In sublimation growth of silicon carbide, vapour leaves a hot source, diffuses through an inert gas and condenses on a cooler seed. The simplest estimate of the flux of each species is $J = D\,\Delta p/(k_B T L)$, with $D$ the diffusion coefficient, $\Delta p$ the difference between the equilibrium pressures at source and seed, $T$ the mean temperature and $L$ the gap. It ignores the resistance of the two surfaces. The model below includes it, for a source at 2370 K, a seed at 2260 K and gas at 490 Pa, all held fixed as the gap changes.

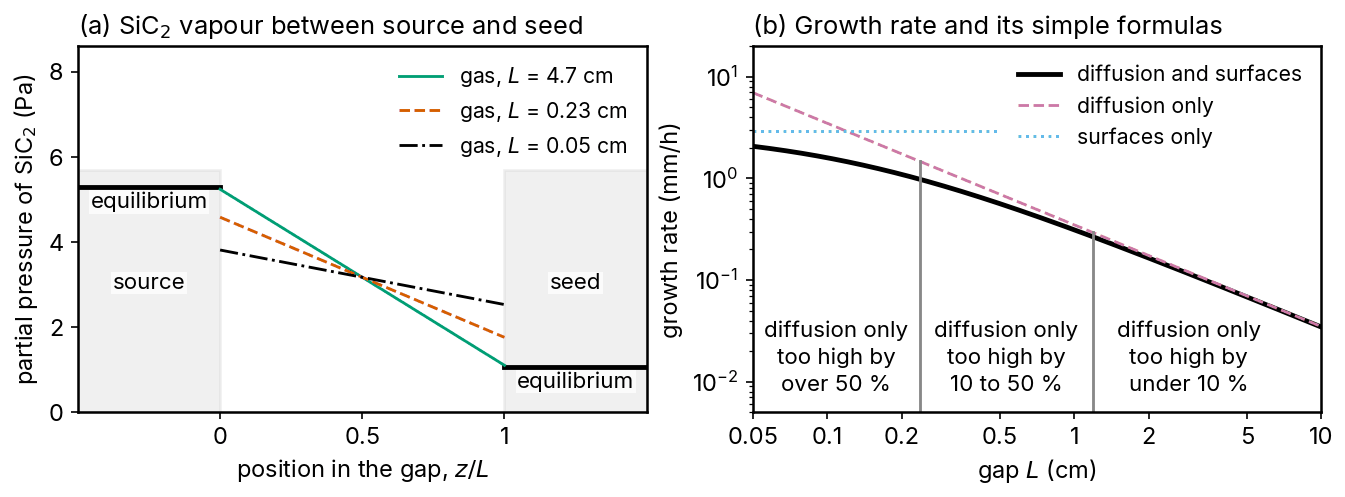

1. **The gas lines in (a) do not all reach the thick equilibrium bars.** A net flux across a surface needs a pressure step there. The teal line almost closes both steps; the black dash-dotted line leaves about 1.5 Pa at each.

2. **The three lines cross midway.** The model gives both surfaces the same resistance, so the steps at source and seed are equal.

3. **The flattest line carries the largest flux.** The horizontal axis is $z/L$, so the true gradient is the drop divided by the gap: about $1.3/0.05 = 26$ Pa/cm for the dash-dotted line, against $4.1/4.7 \approx 0.9$ Pa/cm for the teal one.

4. **The orange line already contains the error of the simple formula.** That formula assigns the whole drop between the bars, about 4.2 Pa, to the gas. Divide this by the drop between the two ends of the orange line, and you have the factor by which it overestimates the SiC$_2$ flux. Now find $L = 0.23$ cm in (b): it lies beside the grey line that marks the same excess for the growth rate, which also includes Si$_2$C.

5. **The crossing of the pink and blue lines in (b) sets the scale.** Call its gap $L^*$. There, gas and surfaces resist equally, and the black curve runs at about half the height of the crossing. Gas resistance grows with $L$ while surface resistance stays constant, so the simple formula is too high by a fraction of about $L^*/L$. The grey lines accordingly stand near $2L^*$ and $10L^*$.

6. **Diffusion alone is good to 10 % from about 1.2 cm up to the 10 cm where the plot ends.** The surfaces-only formula has no such range here: even at the left edge, the blue line is still some 40 % above the black curve.

7. **The boundary moves with the process.** Since $D \propto 1/p$, where $p$ is the gas pressure, halving $p$ doubles $L^*$ and pushes the 10 % limit to about 2.4 cm. The surfaces matter as much: the model lets every arriving molecule condense. If only half did, surface resistance would double and the limit would shift by the same factor.

Cost: the calculation behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
